# How patterning into lines lowers the drive for delamination from an end

An equibiaxially stressed film of thickness $h$ that peels from a long straight edge has the steady energy release rate

$$G_{\text{film}}=\frac{(1-\nu^2)\,\sigma^2 h}{2E}.$$

A narrow line cut from the same film and peeling from its end has

$$G_{\text{line}}=\frac{(1-\nu)^2\,\sigma^2 h}{2E},\qquad \frac{G_{\text{line}}}{G_{\text{film}}}=\frac{1-\nu}{1+\nu}.$$

Here $\sigma$ is the stress of the unpatterned film in both formulas, $E$ is Young's modulus and $\nu$ is Poisson's ratio of the film. The derivation below obtains both rates from one energy expression. It then bounds the effect of a finite line width.

## Premises and conventions

1. The film is linear elastic, isotropic and homogeneous, with $0<\nu<\tfrac12$. Strains are small.
2. Before patterning, the film carries the uniform stress $\sigma_{xx}=\sigma_{yy}=\sigma>0$ and $\sigma_{zz}=0$. The axis $z$ points out of the substrate, and tension is positive.
3. The substrate is linear elastic and much larger than the film thickness, the line width and the detached length. Far from edges and delamination fronts, the blanket film leaves it unstrained.
4. Delamination advances along $x$. The detached faces transmit no traction, and no external load does work.
5. The film edge is straight along $y$. Its length is much larger than the detached length, which in turn is much larger than $h$.
6. The line is isolated, runs along $x$, and has a rectangular section of width $w$ and height $h$. Its attached and detached lengths are both much larger than $w$ and $h$. Etching removes material without changing the mismatch between the remaining film and the substrate.

The energy release rate $G$ is the elastic energy released per unit area of newly detached interface. For a line, it is averaged over the width of the front.

## Step 1: the mismatch strain

Hooke's law for the unpatterned film gives the elastic strain in each in-plane direction:

$$e=\frac{\sigma-\nu\sigma}{E}=\frac{(1-\nu)\sigma}{E}.$$

This strain is measured from the stress-free state of the film material. The substrate imposes it. While a long line stays attached, its axial elastic strain therefore remains $\varepsilon_x=e$, even though its sides can move inward.

## Step 2: one expression for the elastic energy

Take $\sigma_{zz}=0$ and no shear. In terms of the in-plane strains, the stresses are

$$\sigma_{xx}=\frac{E(\varepsilon_x+\nu\varepsilon_y)}{1-\nu^2},\qquad
\sigma_{yy}=\frac{E(\varepsilon_y+\nu\varepsilon_x)}{1-\nu^2}.$$

The energy density is half the sum of stress times strain:

$$u=\frac{E}{2(1-\nu^2)}\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\varepsilon_x\varepsilon_y\right).$$

Completing the square in $\varepsilon_y$ gives

$$u=\frac{E\varepsilon_x^2}{2}+\frac{E(\varepsilon_y+\nu\varepsilon_x)^2}{2(1-\nu^2)}.$$

The second term vanishes when $\varepsilon_y=-\nu\varepsilon_x$, which is the condition $\sigma_{yy}=0$. Two states follow.

**Both directions held.** With $\varepsilon_x=\varepsilon_y=e$,

$$u_2=\frac{Ee^2}{2}\left(1+\frac{1+\nu}{1-\nu}\right)=\frac{Ee^2}{1-\nu}=\frac{(1-\nu)\sigma^2}{E}.$$

**One direction held, the other relaxed.** With $\varepsilon_x=e$ and $\sigma_{yy}=0$,

$$u_1=\frac{Ee^2}{2}=\frac{(1-\nu)^2\sigma^2}{2E}.$$

By isotropy, $u_1$ is the same when $y$ is held and $x$ is relaxed. The stress in the held direction is $Ee=(1-\nu)\sigma$.

## Step 3: the energy balance of a steady front

Let the front advance by $\mathrm{d}a$. The fields around the front move with it, and so their energy does not change. The fields around the free end keep their energy too. The net effect is to replace a length $\mathrm{d}a$ of attached material far ahead of the front by the same length of detached material far behind it.

No external work is done, so $G$ is the difference between the energies of these two states per unit interface area. Where each state is uniform through the film thickness and the substrate carries no energy, this becomes

$$G=h\,(u_{\text{ahead}}-u_{\text{behind}}).$$

The details of the crack-tip field are not needed, because that field is carried along unchanged.

## Step 4: the unpatterned film

Ahead of the front, both directions are held and the energy density is $u_2$.

Behind the front, the free edge removes the force along $x$, so $\sigma_{xx}=0$. The strain along $y$ cannot relax: the fields do not vary along the long edge, and the detached sheet remains continuous with attached film whose strain along $y$ is $e$. The detached sheet therefore keeps $\varepsilon_y=e$ and has energy density $u_1$.

The balance gives

$$G_{\text{film}}=h(u_2-u_1)
=\frac{\sigma^2h}{2E}\left[2(1-\nu)-(1-\nu)^2\right].$$

The bracket equals $(1-\nu)(1+\nu)$, and hence

$$G_{\text{film}}=\frac{(1-\nu^2)\sigma^2h}{2E}.$$

## Step 5: the narrow line

Take the line to be relaxed across its width while it is still attached. Its energy density ahead of the front is then $u_1$, with axial stress $(1-\nu)\sigma$.

Behind the front, the line is free in every direction. The uniform mismatch disappears by a uniform change of shape, without bending, and the energy density is zero. Therefore

$$G_{\text{line}}=h(u_1-0)=\frac{(1-\nu)^2\sigma^2h}{2E}.$$

Division by the film result yields

$$\frac{G_{\text{line}}}{G_{\text{film}}}
=\frac{(1-\nu)^2}{(1-\nu)(1+\nu)}
=\frac{1-\nu}{1+\nu}.$$

The ratio is below 1 because $\nu>0$. Stress, thickness and Young's modulus cancel.

Per unit area, the film front releases $h(u_2-u_1)$ and the line front $hu_1$, which is smaller because $\nu>0$.

## Step 6: how narrow is narrow?

The bottom of a line is bonded, so it cannot relax fully across the width. A lower and an upper bound on the energy of the attached section show how much this matters.

### Lower bound

At every point of the attached line $\varepsilon_x=e$. With this strain fixed, the energy density is smallest when all stress components conjugate to the other strains vanish. This is uniaxial stress, with density $u_1=Ee^2/2$. The substrate energy cannot be negative. Since the detached line has no energy,

$$G\ge G_{\text{line}},$$

where $G$ now denotes the rate for finite $w/h$, and $G_{\text{line}}$ is the relaxed value from Step 5.

### A trial displacement

The theorem of minimum potential energy states that the true displacement has the lowest elastic energy among all admissible displacements, since no external loads act. Any admissible trial displacement thus gives an upper bound.

Put $y=0$ at the middle of the line and $z=0$ at its base. Leave the substrate undisplaced. In the line, measure the transverse displacement $v$ from the unpatterned state and choose

$$v=-(1+\nu)e\,y\,[1-q(z)],\qquad q(0)=1.$$

The base then stays in place. Where $q=0$, the line is fully relaxed across its width. The transverse elastic strain and the shear strain are

$$\varepsilon_y=-\nu e+(1+\nu)e\,q,\qquad \gamma_{yz}=(1+\nu)e\,y\,q'(z).$$

Choose a vertical displacement that depends on $z$ alone, vanishes at the base and makes $\sigma_{zz}=0$. This is possible because $\varepsilon_y$ depends on $z$ alone. It adds nothing to $\gamma_{yz}$.

### Energy of the trial state

The expression from Step 2 supplies the energy of the normal strains. The shear modulus is $E/[2(1+\nu)]$, so the shear energy density is $E\gamma_{yz}^2/[4(1+\nu)]$. The average of $y^2$ over the width is $w^2/12$. Averaged over the width, the density is

$$\bar u=\frac{Ee^2}{2}\left[1+Aq^2+B(q')^2\right],$$

$$A=\frac{1+\nu}{1-\nu},\qquad B=\frac{(1+\nu)w^2}{24}.$$

Making the integral of $Aq^2+B(q')^2$ stationary gives $Bq''=Aq$, with $q'(h)=0$ at the free top. The solution is

$$q(z)=\frac{\cosh[(h-z)/\ell]}{\cosh(h/\ell)},\qquad
\ell=\sqrt{\frac BA}=w\sqrt{\frac{1-\nu}{24}}.$$

Integration by parts, together with $Bq''=Aq$, $q(0)=1$ and $q'(h)=0$, gives

$$\int_0^h\left[Aq^2+B(q')^2\right]\mathrm{d}z=-Bq'(0)=\frac B\ell\tanh\frac h\ell.$$

Insert $B/\ell=(1+\nu)w/\sqrt{24(1-\nu)}$ and divide by $h$. The two bounds together read

$$1\le\frac{G}{G_{\text{line}}}\le
1+\frac{1+\nu}{\sqrt{24(1-\nu)}}\,\frac wh\,\tanh\frac h\ell.$$

### What the bounds prove

As $w/h\to0$, the upper bound tends to 1. This proves the relaxed-line result of Step 5 as the limit of a tall, narrow line. The stiffness of the substrate appears in neither bound.

As $w/h\to\infty$, the length $\ell$ grows with $w$ and $\tanh(h/\ell)$ approaches $h/\ell$. The upper bound on $G$ then approaches

$$G_{\text{line}}\,(1+A)=\frac{2G_{\text{line}}}{1-\nu}=\frac{(1-\nu)\sigma^2h}{E}=hu_2.$$

This is the full energy of the unpatterned film. By the balance of Step 3, it is the rate for a strip that is in the state $u_2$ while attached and relaxes in both directions after detachment. This rate exceeds $G_{\text{film}}=h(u_2-u_1)$ by $hu_1$. Without relaxation across the width of the attached strip, cutting therefore brings no reduction.

A sufficient condition for $G<G_{\text{film}}$ follows from $\tanh(h/\ell)<1$. It is enough that

$$1+\frac{1+\nu}{\sqrt{24(1-\nu)}}\,\frac wh\le\frac{1+\nu}{1-\nu}.$$

Solving for the aspect ratio gives

$$\frac wh\le\frac{2\nu\sqrt{24}}{(1+\nu)\sqrt{1-\nu}}.$$

## Numerical illustration: tungsten hard-mask lines on silicon

Consider a tungsten film with a given tensile stress of 2 GPa and a thickness of 60 nm. It is patterned into lines 15 nm wide, and one isolated line is examined. The film is assumed to be isotropic and to have the elastic moduli of bulk bcc tungsten.

The compiled room-temperature constants listed by D. N. Blaschke are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. The bulk modulus $\kappa$ and the Voigt average $\mu$ of the shear modulus are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

They give $\kappa=$ 310 GPa and $\mu=$ 160 GPa. The isotropic relations

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}$$

then yield $E=$ 410 GPa and $\nu=$ 0.280. The mismatch strain is $e=$ 0.352 %, and the axial stress in the relaxed line is 1.44 GPa.

| Quantity | Value |
|---|---|
| $G_{\text{film}}$, long straight edge | 0.270 J/m² |
| $G_{\text{line}}$, fully relaxed line | 0.152 J/m² |
| Ratio $G_{\text{line}}/G_{\text{film}}$ | 0.562 |
| Upper bound on $G$ at the given width | 0.164 J/m² |

The finite width raises $G$ above the relaxed value by at most 7.7 %. Even the upper bound lies below the rate for the unpatterned film. At this thickness, the sufficient condition guarantees a reduction for widths up to 152 nm.

The two bounds on $G$ for a line are compared with the rate $G_{\text{film}}$ for the unpatterned film as the line width $w$ varies, with the thickness held at 60 nm and Poisson's ratio at 0.280. The lower bound stays constant, while the upper bound rises with $w$ and crosses $G_{\text{film}}$ slightly beyond the width given by the sufficient condition. For wider lines, the bounds no longer decide whether patterning lowers the drive.

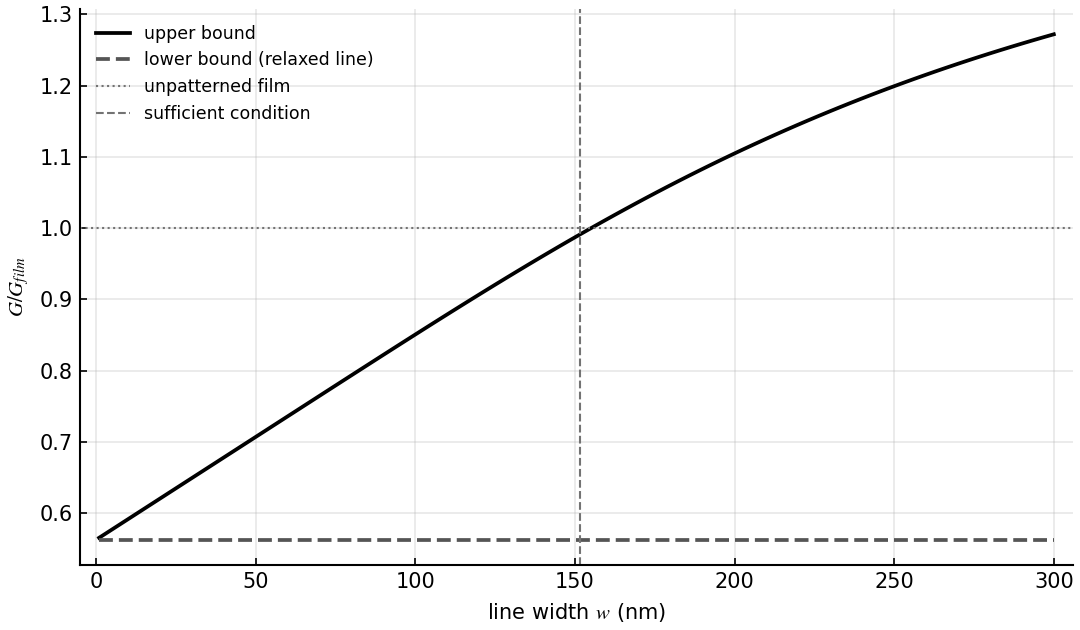

For this model line, patterning lowers the steady drive for delamination from an end to between 0.562 and 0.606 of the value for the unpatterned film.